# Artmann formula: limits and scaling of the Goos–Hänchen shift

## Result

A beam in medium 1 meets a plane interface with medium 2 at angle $\theta$ to the normal. Both media are lossless, nonmagnetic half-spaces with $n_1>n_2$, and $\theta_c<\theta<\pi/2$ with $\sin\theta_c=n_2/n_1$. With vacuum wavelength $\lambda$ and $m=(n_1/n_2)^2$, the shifts along the interface are

$$D_s=\frac{2\tan\theta}{\kappa},\qquad \frac{D_p}{D_s}=\frac{1}{(1+m)\sin^2\theta-1},\qquad \kappa=\frac{2\pi}{\lambda}\sqrt{n_1^2\sin^2\theta-n_2^2}.$$

The angular spectrum is assumed to lie within total reflection and to be narrow enough for a linear expansion of the reflection phase.

**Scaling.** With $L=\lambda/(\pi n_1)$,

$$D_s=L\,\frac{\tan\theta}{\sqrt{\sin^2\theta-1/m}}.$$

At fixed $\theta$ and indices, $D\propto\lambda$ for short and long wavelengths alike, without a crossover. At fixed $\theta$, $m$ and $\lambda$, $D\propto1/n_1$.

**Limits** (angles in radians):

| Regime | $D_s/L$ | $D_p/D_s$ |
|---|---|---|
| $\delta=\theta-\theta_c\to0$ | $\frac{\tan\theta_c}{\sqrt{\delta\sin2\theta_c}}\left[1+\frac{4-\cos2\theta_c}{2\sin2\theta_c}\delta\right]$ | $m[1-2(m+1)\sqrt{m-1}\,\delta]$ |
| $\gamma=\pi/2-\theta\to0$ | $\frac{1}{\gamma\sqrt{1-1/m}}\left[1+\left(\frac{m}{2(m-1)}-\frac13\right)\gamma^2\right]$ | $\frac1m\left[1+\frac{m+1}{m}\gamma^2\right]$ |
| $m\to\infty$, fixed $\theta$ | $\frac{1}{\cos\theta}\left[1+\frac{1}{2m\sin^2\theta}\right]$ | $\frac{1}{m\sin^2\theta}\left[1+\frac{\cot^2\theta}{m}\right]$ |
| $\eta=m-1\to0$, fixed $v$ | $\frac{1}{\eta\sqrt{v(1-v)}}\left[1+\left(1-\frac v2\right)\eta\right]$ | $1-(1-2v)\eta$ |

Here $v=\cos^2\theta/(1-1/m)$ runs from 1 at the critical angle to 0 at grazing incidence.

**Crossovers.** $D_p=D_s$ at $\sin^2\theta=2/(m+1)$, with $D_p>D_s$ below this angle. $D_s$ turns from falling to rising at $\sin^2\theta=n_2/n_1$, where $D_s=\lambda/[\pi(n_1-n_2)]$.

## Numbers

Take a model oxide glass against air, with assumed indices $n_1=$ 1.5 and $n_2=$ 1, at $\lambda=$ 633 nm and 1° above critical.

| Quantity | Value |
|---|---|
| $\theta_c$, $\theta$ | 41.81°, 42.81° |
| $1/\kappa$ | 510 nm |
| $D_s$ | 944 nm |
| $D_p$ | 1880 nm |
| $D_p/D_s$; critical limit | 2.00; 2.25 |
| Near-critical $D_s$: leading; corrected | 912 nm; 943 nm |
| $D_p=D_s$ at | 51.7° |
| Minimum $D_s$ | 403 nm at 54.7° |

The operating angle lies below both crossovers.

$D_p$ exceeds $D_s$ from near the critical angle up to their crossing 9.9° above it, and is the smaller shift beyond. Both are plotted against $\theta-\theta_c$ on a logarithmic scale, for $n_1=$ 1.5, $n_2=$ 1 and $\lambda=$ 633 nm. The minimum of $D_s$ follows shortly after the crossing, 12.9° above critical.

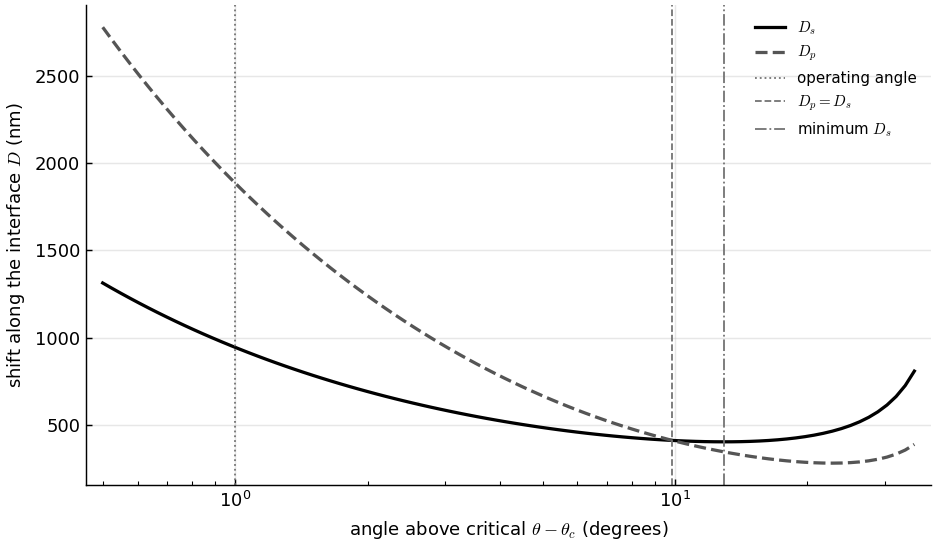

## Proof

**Shift.** Use $e^{i(k_xx-\omega t)}$ and an incident spectrum of constant phase, centred at $x=0$. Reflection adds $\phi(k_x)$; the total phase $k_xx+\phi$ is stationary at $x=D=-d\phi/dk_x$.

Let $q=(2\pi n_1/\lambda)\cos\theta$. The Fresnel coefficients give, up to constants,

$$\phi_s=-2\arctan\frac{\kappa}{q},\qquad \phi_p=-2\arctan\frac{m\kappa}{q}.$$

Since $d\kappa/dk_x=k_x/\kappa$ and $dq/dk_x=-k_x/q$,

$$D_s=\frac{2k_x}{\kappa q}=\frac{2\tan\theta}{\kappa},\qquad \frac{D_p}{D_s}=\frac{m(q^2+\kappa^2)}{q^2+m^2\kappa^2}.$$

Dividing numerator and denominator by $(2\pi n_1/\lambda)^2(m-1)$ leaves $1$ and $(1+m)\sin^2\theta-1$.

**Limits.**

- Near critical, $\sin^2\theta-1/m=\sin\delta\,\sin(2\theta_c+\delta)$. The tangent contributes $2\delta/\sin2\theta_c$ and the root $-\tfrac12\delta\cot2\theta_c$. For the ratio, use $\sin2\theta_c=2\sqrt{m-1}/m$.
- Near grazing, expand $\tan\theta=\cot\gamma$ and $\sin^2\theta=1-\sin^2\gamma$ to relative order $\gamma^2$.
- For large $m$, expand the root in $1/m$ and write the ratio as $1/(m\sin^2\theta-\cos^2\theta)$.
- For small $\eta$, insert $\cos^2\theta=v\eta/(1+\eta)$: 
$$\frac{D_s}{L}=\frac{(1+\eta)\sqrt{1-v\eta/(1+\eta)}}{\eta\sqrt{v(1-v)}},\qquad \frac{D_p}{D_s}=\frac{1}{1+\eta-v\eta(2+\eta)/(1+\eta)}.$$

**Crossovers.** Setting the ratio to 1 gives the first; the ratio decreases with $\theta$. With $u=\sin^2\theta$, $(D_s/L)^2=u/[(1-u)(u-1/m)]$ is stationary when $u(1-u)=u-1/m$, so $u=1/\sqrt m$. This is a minimum because $D_s$ diverges at both ends.